## Estimating the noise of a Green–Kubo conductivity

Equilibrium molecular dynamics gives the thermal conductivity $\kappa$ as a time integral of the heat-flux correlation function, cut off at $t_c$. For a trajectory of length $\Theta \gg t_c$, the simplest estimate of the relative noise along one axis is $2\sqrt{t_c/\Theta}$. The figure divides this and two other short formulas by the full result for a Gaussian flux whose correlation decays exponentially with time $\tau$.

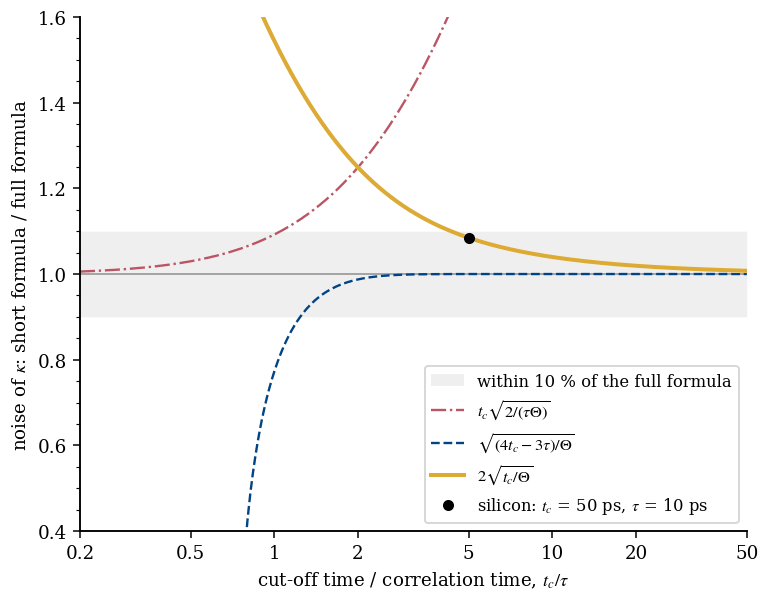

The solid yellow curve enters the grey band at $t_c \approx 4.3\tau$ and stays there: from this cut-off upward, the simplest formula is good to 10 %, always on the high side. For silicon, with rough parameters and $\Theta = 10$ ns, it gives $2\sqrt{50/10000} = 14.1$ %. Dividing by the height of the black dot recovers the full result, 13 %.

The yellow curve sinks slowly because the formula omits a fixed time, $3\tau$, from $4t_c - 3\tau$. Restore it, and only exponentially small terms are missing; the dashed blue curve shows how much range this gains. At $t_c = 2\tau$ it is already almost exact, yet the integral itself still lacks $e^{-2} \approx 14$ % of $\kappa$. There, truncation limits the choice of cut-off before the noise formula does.